\section*{The dose time of greatest throughput at fixed cycle overhead}

\textbf{Lecturer:} Take a model of atomic layer deposition in which each cycle starts on a fully reactive surface. During a precursor dose at constant pressure, the occupied fraction $\theta$ of the sites obeys $d\theta/dt=k(1-\theta)$ with $\theta(0)=0$. The purges and the coreactant pulse together take a fixed time $t_0$, in which they convert the adsorbed layer to film and restore all sites. A cycle adds the thickness $G\theta$, where $G$ is the saturated growth per cycle. Let $G$, $k$ and $t_0$ be positive and independent of the dose time $t$. The throughput, defined as thickness gained per unit time, is then
\begin{equation}
R=\frac{G\,(1-e^{-kt})}{t+t_0}.
\end{equation}

\textbf{Student:} That has three parameters besides the dose time. Why should one curve give the best dose for all of them?

\textbf{Lecturer:} The five quantities $R,G,k,t,t_0$ involve two dimensions, length and time, so Buckingham's theorem leaves three dimensionless groups. Choose $r=R/(Gk)$, $x=kt$ and $a=kt_0$:
\begin{equation}
r=\frac{1-e^{-x}}{x+a}.
\end{equation}
The parameter $G$ scales the rate without moving its maximum, and the best $x$ is a function of $a$ alone.

\textbf{Student:} I would still saturate the surface. Why pay the overhead and leave sites empty?

\textbf{Lecturer:} Because the gain from further dosing decays exponentially, while the cycle keeps lengthening. The slope is
\begin{equation}
\frac{\partial r}{\partial x}=\frac{e^{-x}\,(1+x+a-e^{x})}{(x+a)^2}.
\label{eq:slope}
\end{equation}
The bracket in the numerator equals $a$ at $x=0$ and decreases strictly to $-\infty$. It therefore has one positive zero $x_*=kt_*$, the global maximum of $r$:
\begin{equation}
e^{x_*}=1+x_*+a.
\label{eq:opt}
\end{equation}
There $1-e^{-x_*}=(x_*+a)e^{-x_*}$, so the unsaturated fraction $u$ and the greatest rate $R_*$ are
\begin{equation}
u=e^{-x_*}=\frac{1}{1+x_*+a},\qquad
R_*=Gku=\frac{G}{1/k+t_*+t_0}.
\label{eq:best}
\end{equation}
Thus $u>0$ for every finite $a$, and $R_*$ lies below two ceilings, $Gk$ and $G/t_0$.

\textbf{Student:} Then shrink the overhead. Doesn't that give us time to saturate?

\textbf{Lecturer:} It moves the optimum away from saturation. By Eq.~\eqref{eq:opt}, $x_*\to0$ as $a\to0$, and $a=x_*^2/2+x_*^3/6+O(x_*^4)$. With $s=\sqrt{2a}$, the square root gives $s=x_*+x_*^2/6+O(x_*^3)$, whose inverse is
\begin{equation}
x_*=\sqrt{2a}-\frac{a}{3}+O(a^{3/2}).
\label{eq:small}
\end{equation}
Inserting this in $R_*=Gke^{-x_*}$ gives
\begin{equation}
R_*=Gk\left[1-\sqrt{2a}+\frac{4a}{3}+O(a^{3/2})\right].
\end{equation}
For $t_0\to0$ at fixed $k$, the dose $t_*\simeq\sqrt{2t_0/k}-t_0/3$ vanishes and $u\to1$: resetting the surface costs so little that it pays to keep it nearly empty, where it adsorbs fastest. For $k\to0$ at fixed $t_0$, the dose grows as $k^{-1/2}$ and the rate falls in proportion to $k$.

\textbf{Student:} With a long overhead, then, shouldn't the dose grow in proportion to it?

\textbf{Lecturer:} It grows logarithmically. Put $L=\ln a$ and rewrite Eq.~\eqref{eq:opt} as
\begin{equation}
x_*=L+\ln\left(1+\frac{1+x_*}{a}\right).
\end{equation}
For large $a$, the bracket in Eq.~\eqref{eq:slope} is positive at $x=L$ and negative at $x=L+\ln2$, so $x_*$ lies between them. The last logarithm is therefore of order $L/a$, and one iteration gives
\begin{equation}
x_*=L+\frac{1+L}{a}+O\!\left(\frac{L^2}{a^2}\right).
\label{eq:large}
\end{equation}
Equation~\eqref{eq:best} then yields
\begin{equation}
R_*=\frac{G}{t_0}\left[1-\frac{1+L}{a}+O\!\left(\frac{L^2}{a^2}\right)\right],
\qquad u\simeq\frac1a.
\end{equation}
For $t_0\to\infty$ at fixed $k$, the dose grows as $\ln(kt_0)/k$ and the rate falls as $1/t_0$. For $k\to\infty$ at fixed $t_0$, the dose vanishes and the rate approaches $G/t_0$. In both cases the unsaturated fraction decays as the inverse first power of $a$.

\textbf{Student:} The two ceilings cross at $a=1$. Is that the boundary between the regimes?

\textbf{Lecturer:} It is one crossover, and there $R_*$ is 0.318 of either ceiling. A second is half coverage, $x_*=\ln2$, at $a=1-\ln2=0.307$. A third decides which parameter is more worth improving. Differentiating Eq.~\eqref{eq:opt} gives $dx_*/da=1/(x_*+a)$, so with the dose reoptimised,
\begin{equation}
\frac{\partial\ln R_*}{\partial\ln k}=f,\qquad
\frac{\partial\ln R_*}{\partial\ln t_0}=-(1-f),\qquad
f=\frac{x_*}{x_*+a}.
\end{equation}
Here $f=t_*/(t_*+t_0)$ is the share of the cycle spent dosing. The two sensitivities have equal magnitude when $x_*=a$, that is, when $1+2a-e^a=0$. This concave function starts from zero with positive slope and has one positive root, $a_c=1.26$. Below $a_c$ the dose outlasts the overhead and $k$ has the greater leverage; above it, $t_0$ has.

\textbf{Student:} Those expansions assume extreme values of $a$. What do they give in between?

\textbf{Lecturer:} The table compares the numerical root with the two-term forms, omitting their negative values.

The best dose $x_*=kt_*$ is also plotted against $a=kt_0$ on a logarithmic axis, together with both forms, which are drawn as zero where they are negative. The root follows the square-root form at small $a$ and the logarithmic form at large $a$. Near $a_c=1.26$ both lie slightly below it, so between them they describe the whole range.

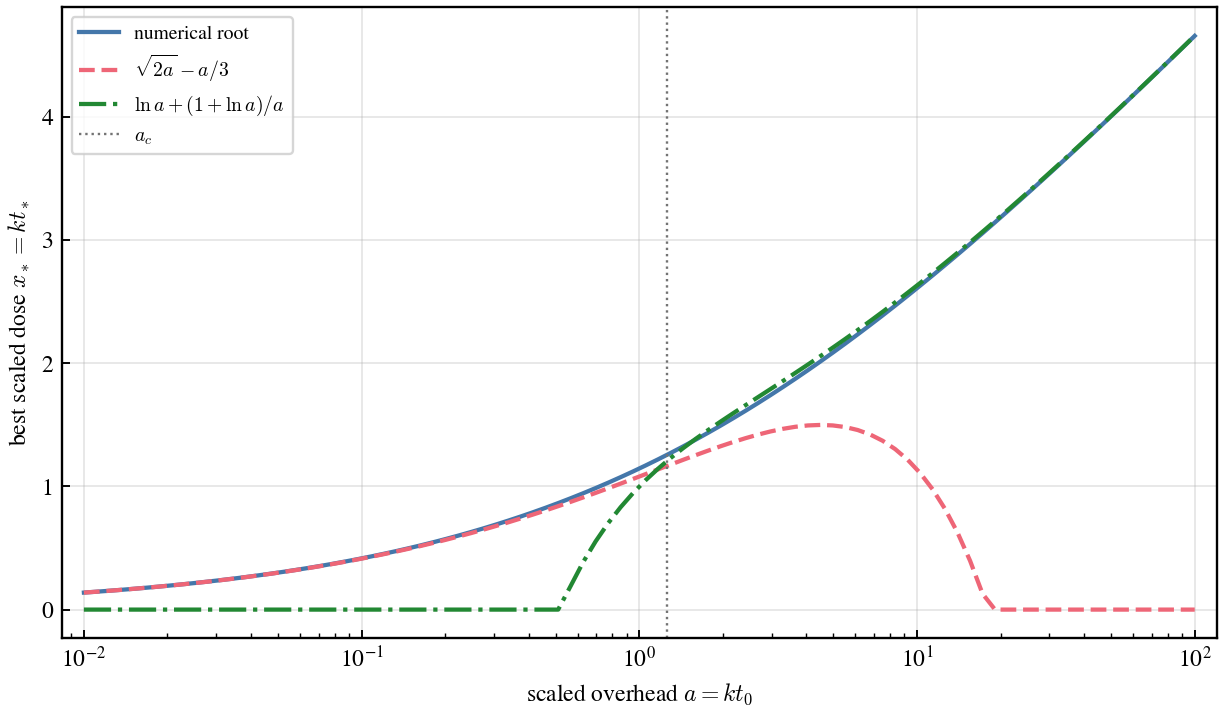

\begin{center}
\begin{tabular}{ccccc}
\hline
$a$ & $x_*$ & Eq.~\eqref{eq:small} & Eq.~\eqref{eq:large} & $u$\\
\hline
0.1 & 0.416 & 0.414 & -- & 0.660\\
1 & 1.146 & 1.081 & 1.000 & 0.318\\
5 & 2.091 & 1.496 & 2.131 & 0.124\\
100 & 4.660 & -- & 4.661 & 0.00946\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} Where does spatial ZnO growth fall, with $k=100\ \mathrm{s^{-1}}$ and $t_0=0.05$ s?

\textbf{Lecturer:} At $a=5$, above $a_c$, where Eq.~\eqref{eq:large} overestimates the root by 1.9\%. The best dose is 20.9 ms in a cycle of 70.9 ms, and it leaves 12.4\% of the sites empty. With an assumed $G=0.2$ nm, the model gives $R_*=2.47$ nm/s, against ceilings $Gk=20$ nm/s and $G/t_0=4$ nm/s. The dosing share is $f=0.295$. After reoptimising, doubling $k$ multiplies the rate by 1.19, whereas halving $t_0$ multiplies it by 1.58.

\textbf{Student:} But in a spatial reactor the substrate moves through zones. If I change its speed, your overhead is no longer fixed.

\textbf{Lecturer:} That is a different variation. Let the dose zone have length $\ell$, the remaining zones total length $\ell_0$, and the substrate speed $v$. Then $x=k\ell/v$, and
\begin{equation}
R=Gk\,\frac{\ell}{\ell+\ell_0}\,\frac{1-e^{-x}}{x}.
\end{equation}
The last factor decreases with $x$, by Eq.~\eqref{eq:slope} at $a=0$, so $R$ rises with speed at fixed lengths. If the purges and coreactant need at least $t_0$, the best speed is thus $v=\ell_0/t_0$, and the optimum fixes the zone length $\ell=vt_*$. An assumed $\ell_0=50$ mm gives $v=1$ m/s and $\ell=20.9$ mm.

\textbf{Student:} An unsaturated cycle also passes variations of $k$ into the thickness. What does it cost to suppress them?

\textbf{Lecturer:} At fixed dose time, the sensitivity of the growth per cycle is
\begin{equation}
S=\frac{\partial\ln(G\theta)}{\partial\ln k}=\frac{x}{e^x-1},
\end{equation}
which equals $f$ at the optimum. For the cost, differentiate $(x+a)r=1-e^{-x}$ twice. At the maximum this gives $\partial^2r/\partial x^2=-r/(x_*+a)$, so
\begin{equation}
\frac{R}{R_*}=1-\frac{(x-x_*)^2}{2(x_*+a)}+O\!\left((x-x_*)^3\right).
\end{equation}
A longer dose lowers $S$ at first order and loses throughput at second order.

\textbf{Student:} Suppose I demand an unsaturated fraction of at most $\varepsilon=0.01$.

\textbf{Lecturer:} For $\varepsilon<u$, the best permitted dose is the shortest one, $x_\varepsilon=\ln(1/\varepsilon)$, because $r$ decreases beyond $x_*$. The rate becomes
\begin{equation}
\frac{R_\varepsilon}{R_*}=\frac{1-\varepsilon}{u\,(x_\varepsilon+a)}.
\end{equation}
In our setting the dose lengthens to 46.1 ms, the throughput keeps 83.4\% of its maximum, and $S$ falls from 0.295 to 0.0465. The demand costs nothing once $x_*\ge x_\varepsilon$, which by Eq.~\eqref{eq:opt} means $a\ge1/\varepsilon-1-\ln(1/\varepsilon)=94.4$. At the given overhead, the fastest growth meets your demand when $k\ge1888\ \mathrm{s^{-1}}$.